# Pinhole limit of a barrier coating

## Statement

A polymer film of thickness $L$ carries an impermeable coating with $n$ circular pinholes per unit area, each of radius $a$. A dissolved gas diffuses through the film with diffusion coefficient $D$. Its concentration in the polymer is $c_1$ at the holes and $c_2<c_1$ at the uncoated face, and $\Delta c=c_1-c_2$. If the holes are small compared with the thickness and isolated from one another,

$$\frac aL\to0,\qquad \frac{aL}{b^2}\to0,$$

where $b$ is the smallest distance between the centres of two holes, then the steady flux per unit area of coated film is, to leading order,

$$\boxed{J=4\,n\,a\,D\,\Delta c}$$

Each hole passes $Q=J/n=4aD\,\Delta c$. One-dimensional diffusion through a polymer column under the open area alone would give $\pi a^2D\,\Delta c/L$. The hole therefore carries

$$\frac{Q}{\pi a^2D\,\Delta c/L}=\frac{4L}{\pi a}$$

times that amount.

The limit follows from a two-sided bound. For $b\ge4a$ and $\delta<1$,

$$\frac{4naD\,\Delta c}{1+\sigma}\le J\le\frac{4naD\,\Delta c}{1-\delta},\qquad
\delta=\frac{2a\ln2}{\pi L},\qquad \sigma=\frac{16\,aL}{\pi b^2}. \tag{1}$$

Here $\delta$ accounts for the finite thickness and $\sigma$ for the influence of the other holes. Both vanish in the stated limit. The condition $b\ge4a$ is then met as well, because $(a/b)^2=(aL/b^2)(a/L)\to0$.

## Premises and conventions

1. The polymer fills $0<z<L$. Fick's law holds with constant $D$, there is no reaction or trapping, and the state is steady. Hence $\nabla^2c=0$.
2. The coating lies at $z=0$ and its thickness is set to zero. It blocks all flux, so $\partial c/\partial z=0$ there outside the holes.
3. The polymer surface in each hole is in equilibrium with the gas, so $c=c_1$ on the whole disc. At $z=L$, $c=c_2$.
4. The hole pattern repeats periodically along the film. One cell of area $A$ contains $N$ holes, and $n=N/A$. The distance $b$ includes the distances to holes in other cells.
5. Flux is positive towards increasing $z$.

Let $\mathbf x$ be the position in the plane of the film and define

$$u(\mathbf x,z)=\frac{c-c_2}{\Delta c}.$$

Then $u$ is harmonic, $u=1$ on the holes, $u=0$ at $z=L$, and $\partial_zu=0$ on the coating. The solution meant is the continuous one with the period of the pattern. Its flux is

$$J=\frac{D\,\Delta c}{A}\int_A\left(-\frac{\partial u}{\partial z}\right)_{z=L}d^2x. \tag{2}$$

## Proof

The proof constructs a harmonic function $W$ with a known total flux and shows that $W$ is close to 1 on every hole. A comparison principle then transfers the flux of $W$ to $u$.

### Step 1: comparison principle

Let $f$ be continuous, periodic along the film and harmonic in the slab, with $\partial_zf=0$ on the coating, $f=0$ at $z=L$ and $f\ge0$ on the closed hole discs. Then

$$f\ge0\ \text{ in the slab},\qquad \partial_zf\le0\ \text{ at } z=L. \tag{3}$$

To prove this, extend $f$ evenly to $-L<z<0$. Since $\partial_zf=0$ on the coating, the extended function is harmonic across it. Periodicity ensures that $f$ attains its minimum. A negative minimum could lie neither on the discs nor at $z=\pm L$, so it would lie at a point where $f$ is harmonic. By the strong maximum principle $f$ would then be constant and negative, which contradicts $f=0$ at $z=L$. Hence $f\ge0$. A function that is nonnegative inside and zero at $z=L$ cannot increase towards that face, which gives the second part.

### Step 2: one disc on a half-space

Consider the inward flux density, scaled by $D\,\Delta c$,

$$q(\rho)=\frac{2}{\pi\sqrt{a^2-\rho^2}},\qquad \rho<a. \tag{4}$$

Its total is

$$\int_{\rho<a}q\,d^2x=4\int_0^a\frac{\rho\,d\rho}{\sqrt{a^2-\rho^2}}=4a. \tag{5}$$

A unit point source on the insulating surface of a half-space produces the field $1/(2\pi r)$ at distance $r$, because the flux density $1/(2\pi r^2)$ passes through a hemisphere of area $2\pi r^2$. The density $q$ therefore produces, at a point $\mathbf x$ of the disc,

$$v(\mathbf x)=\int_{|\mathbf y|<a}\frac{q(|\mathbf y|)}{2\pi|\mathbf x-\mathbf y|}\,d^2y .$$

Use polar coordinates centred at $\mathbf x$. Let a line through $\mathbf x$ have direction angle $\varphi$ between 0 and $\pi$, and let $r$ be the signed distance along it. The area element is $|r|\,dr\,d\varphi$, and its factor $|r|$ cancels the distance in the denominator. The line cuts the disc in a chord of half-length $s$. With $t$ measured from the midpoint of the chord, $a^2-|\mathbf y|^2=s^2-t^2$. Thus

$$v(\mathbf x)=\frac1{\pi^2}\int_0^\pi d\varphi\int_{-s}^{s}\frac{dt}{\sqrt{s^2-t^2}}
=\frac1{\pi^2}\cdot\pi\cdot\pi=1. \tag{6}$$

The inner integral equals $\pi$ for every $s>0$. At the rim of the disc the tangent is a single direction and does not contribute, so (6) holds on the closed disc. The potential is thus continuous on the support of its source, and by the Evans–Vasilesco theorem it is continuous everywhere.

For a half-space this already gives $Q=4aD\,\Delta c$. The remaining steps bound the effects of the far face and of the other holes.

### Step 3: point source on the slab

Let $g(\rho,z)$ be the field of a unit point source at the origin of the insulated face, with $g=0$ at $z=L$. The method of images gives

$$g(\rho,z)=\frac1{2\pi}\sum_{m=-\infty}^{\infty}\frac{(-1)^m}{\sqrt{\rho^2+(z-2mL)^2}}, \tag{7}$$

summed symmetrically in $m$. The sum is even in $z$, which makes the normal derivative vanish at $z=0$ away from the source. It changes sign under $z\to2L-z$, which makes it vanish at $z=L$.

**Effect of the far face.** At $z=0$, separate the term $m=0$:

$$g(\rho,0)=\frac1{2\pi\rho}-h(\rho),\qquad
h(\rho)=\frac1\pi\sum_{m=1}^{\infty}\frac{(-1)^{m+1}}{\sqrt{\rho^2+4m^2L^2}} .$$

The series alternates, its terms decrease in magnitude and its first term is positive, so $h>0$. For an upper bound, insert

$$\frac1{\sqrt{\rho^2+w^2}}=\int_0^\infty e^{-wk}J_0(k\rho)\,dk,\qquad w>0,$$

where $J_0$ is the Bessel function of order zero. The partial sums of the resulting alternating geometric series lie between 0 and $e^{-2kL}$, so sum and integral may be exchanged. With $|J_0|\le1$,

$$0<h(\rho)=\frac1\pi\int_0^\infty\frac{J_0(k\rho)}{e^{2kL}+1}\,dk
\le\frac1\pi\int_0^\infty\frac{dk}{e^{2kL}+1}=\frac{\ln2}{2\pi L}. \tag{8}$$

**Decay along the film.** For $\rho>0$, $g$ is even in $z$ and changes sign under $z\to z+2L$. It therefore has a cosine series with

$$\kappa_m=\left(m+\tfrac12\right)\frac{\pi}{L},\qquad m=0,1,2,\dots$$

Its coefficients are $\frac1L\int_{-L}^{L}g\cos(\kappa_mz)\,dz$. A shift of $z$ by $2jL$, with integer $j$, multiplies $\cos(\kappa_mz)$ by $(-1)^j$. This cancels the sign of the corresponding image, and the integrals over all images join into one integral over the whole line:

$$\frac1{2\pi L}\int_{-\infty}^{\infty}\frac{\cos(\kappa_mz)}{\sqrt{\rho^2+z^2}}\,dz=\frac{K_0(\kappa_m\rho)}{\pi L}.$$

Here $K_0$ is the modified Bessel function of the second kind. Hence

$$g(\rho,z)=\frac1{\pi L}\sum_{m=0}^{\infty}K_0(\kappa_m\rho)\cos(\kappa_mz). \tag{9}$$

Three properties follow.

- At $z=0$ all terms are positive, so $g(\rho,0)>0$. The terms decay exponentially at large $\rho$.
- In the plane and away from the origin, $\nabla^2K_0(\kappa_m\rho)=\kappa_m^2K_0(\kappa_m\rho)>0$. Hence $g(\rho,0)$ is subharmonic there: its value at the centre of a disc that does not contain the origin is at most its mean over the disc.
- Since $\int K_0(\kappa_m\rho)\,d^2x=2\pi/\kappa_m^2$,

$$\int g(\rho,z)\,d^2x=\frac2L\sum_{m=0}^{\infty}\frac{\cos(\kappa_mz)}{\kappa_m^2}=L-z,\qquad 0\le z\le L. \tag{10}$$

The last equality is the cosine series of $L-z$, whose coefficients are $\frac2L\int_0^L(L-z)\cos(\kappa_mz)\,dz=2/(L\kappa_m^2)$.

### Step 4: trial field for all holes

Let $\mathbf p_i$ be the hole centres, including all periodic copies. Put the density (4) on every hole:

$$W(\mathbf x,z)=\sum_i\int_{|\boldsymbol\eta|<a}q(|\boldsymbol\eta|)\,
g(|\mathbf x-\mathbf p_i-\boldsymbol\eta|,z)\,d^2\eta. \tag{11}$$

The exponential decay of $g$ makes the sum converge. $W$ is periodic, continuous and harmonic in the slab. It vanishes at $z=L$, and its normal derivative vanishes on the coating.

**Lower bound on a hole.** At a point of hole $j$, the source on the same hole contributes $1-\int q\,h\,d^2\eta$ by (6). From (5) and (8), this contribution is at most 1 and at least

$$1-4a\,\frac{\ln2}{2\pi L}=1-\frac{2a\ln2}{\pi L}=1-\delta .$$

The other holes contribute positive amounts, so $W\ge1-\delta$.

**Upper bound on a hole.** Fix $\boldsymbol\eta$ and consider the source points $\mathbf y_i=\mathbf p_i+\boldsymbol\eta$ with $i\ne j$. Their mutual distances are at least $b$, so the open discs of radius $b/2$ around them do not overlap. A point $\mathbf x$ of hole $j$ satisfies

$$|\mathbf x-\mathbf y_i|\ge b-2a\ge\frac b2,$$

because $b\ge4a$. None of the open discs contains $\mathbf x$. As a function of the source position, $g(|\mathbf x-\mathbf y|,0)$ is therefore subharmonic in each disc. Replace each value by the mean over its disc, and then extend the integral of the positive function $g$ to the whole plane:

$$\sum_{i\ne j}g(|\mathbf x-\mathbf y_i|,0)\le\frac{4}{\pi b^2}\int g(\rho,0)\,d^2x=\frac{4L}{\pi b^2}.$$

Multiplication by $q$ and integration over $\boldsymbol\eta$ give a factor $4a$. The other holes thus contribute at most $16aL/(\pi b^2)=\sigma$. On every hole,

$$1-\delta\le W\le1+\sigma. \tag{12}$$

### Step 5: transfer of the flux

The functions $W-(1-\delta)u$ and $(1+\sigma)u-W$ are nonnegative on the holes by (12), since $u=1$ there. They satisfy the other conditions of Step 1. Applying (3) to both gives, at $z=L$,

$$(1-\delta)\left(-\frac{\partial u}{\partial z}\right)\le-\frac{\partial W}{\partial z}\le(1+\sigma)\left(-\frac{\partial u}{\partial z}\right). \tag{13}$$

The flux of $W$ follows from (10). The integral of the periodic sum (11) over one cell equals the integral of the fields of $N$ holes over the whole plane:

$$\int_AW\,d^2x=4aN(L-z),\qquad \int_A\left(-\frac{\partial W}{\partial z}\right)_{z=L}d^2x=4aN .$$

Integrate (13) over a cell, multiply by $D\,\Delta c/A$ and use (2):

$$(1-\delta)J\le4naD\,\Delta c\le(1+\sigma)J .$$

Division by the positive factors gives (1). In the limit $\delta\to0$, $\sigma\to0$, the ratio $J/(4naD\,\Delta c)$ tends to 1. $\blacksquare$

## Consequences

**Comparison with the bare film.** Without the coating, the flux is $J_0=D\,\Delta c/L$. In the pinhole limit,

$$\frac J{J_0}=4naL .$$

At fixed $\Delta c$ the flux $J$ does not depend on $L$, while $J_0$ is inversely proportional to $L$.

**Hole size at fixed open area.** Let $\phi=\pi na^2$ be the open fraction of the coating. Then

$$J=\frac{4\phi D\,\Delta c}{\pi a}.$$

Within the pinhole limit, dividing the same open area among holes of half the radius doubles the flux.

**Need for isolation.** The condition $a\ll L$ does not suffice. Let $f=1-z/L-u$. It is zero on the holes and at $z=L$, and $\partial_zf=-1/L$ on the coating. A negative minimum on the coating would require $\partial_zf\ge0$, and one inside the slab is excluded by the maximum principle. Hence $f\ge0$, so $-\partial_zu\le1/L$ at $z=L$ and $J\le J_0$. The pinhole formula violates this bound if $4naL>1$. A square array with $b=4a$ has $4naL=L/(4a)$, which exceeds 1 whenever $L>4a$.

## Numerical illustration: oxygen through silicon nitride on polyimide

The model is a polyimide film of thickness $L=$ 50 µm with an impermeable silicon nitride coating. The gas at the coated side has an oxygen partial pressure $p=$ 20 kPa, and the oxygen concentration at the uncoated face is held at zero.

The following parameters are assumed:

- diffusion coefficient of oxygen in the film: $D=$ 10⁻¹³ m²/s;
- solubility in Henry's law $c_1=Sp$: $S=$ 2.5 × 10⁻⁴ mol/(m³ Pa);
- pinhole radius: $a=$ 0.5 µm;
- pinhole density: $n=$ 100 cm⁻², in a square array.

The array has spacing $b=n^{-1/2}=$ 1 mm, which satisfies $b\ge4a$. Henry's law gives $\Delta c=Sp=$ 5 mol/m³. The flux is

$$J=4naD\,\Delta c,$$

which evaluates to 1.00 × 10⁻¹² mol/(m² s), or 6.02 × 10⁷ molecules per cm² and second.

The corrections in (1) are $\delta=$ 0.00441 and $\sigma=$ 1.27 × 10⁻⁴. They confine the flux of the model to the interval from 9.9987 × 10⁻¹³ to 1.0044 × 10⁻¹² mol/(m² s), whose ends differ by less than one percent.

The bare film would pass $J_0=$ 1.00 × 10⁻⁸ mol/(m² s), so $J/J_0=$ 1.00 × 10⁻⁴. The open fraction is $\pi na^2=$ 7.85 × 10⁻⁷. Each pinhole carries $4L/(\pi a)=$ 127 times the flux expected from its open area alone. These values are results of the model with its assumed parameters.

The pinhole-limit flux $4naD\,\Delta c$ is compared with the open-area estimate $\pi na^2J_0$ as the hole radius varies, with $L=$ 50 µm, $n=$ 100 cm⁻², $D=$ 10⁻¹³ m²/s and $\Delta c=$ 5 mol/m³ held fixed. The first grows as $a$ and the second as $a^2$, so the open-area estimate falls further below the pinhole limit as the holes become smaller.

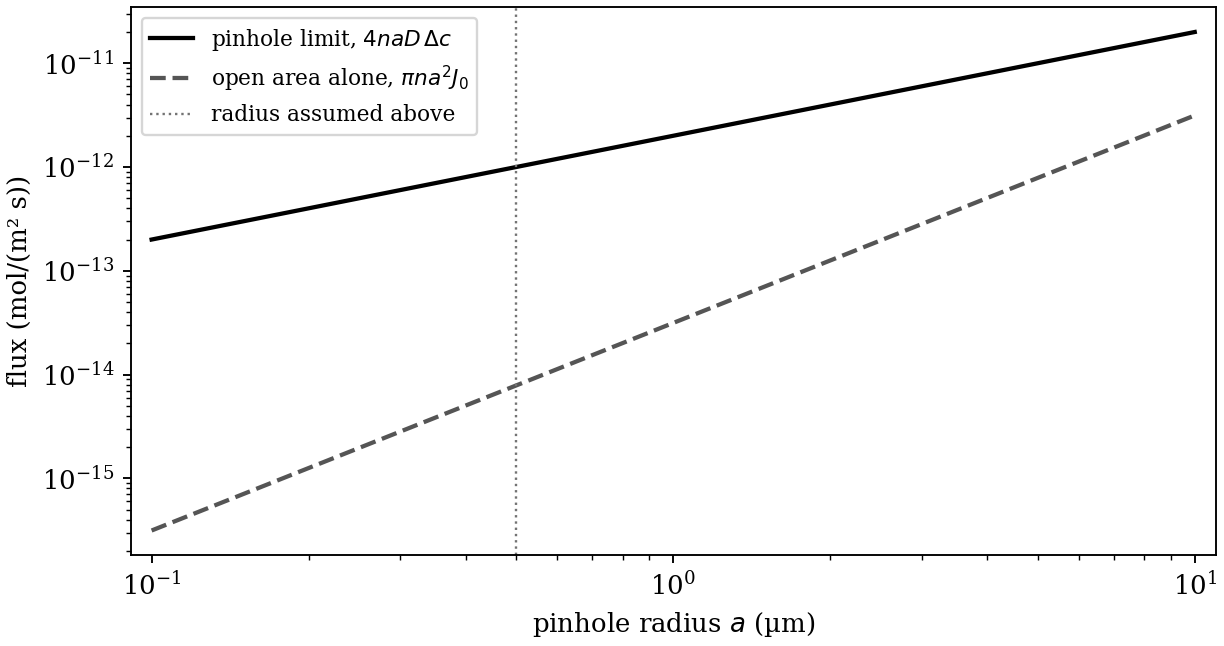

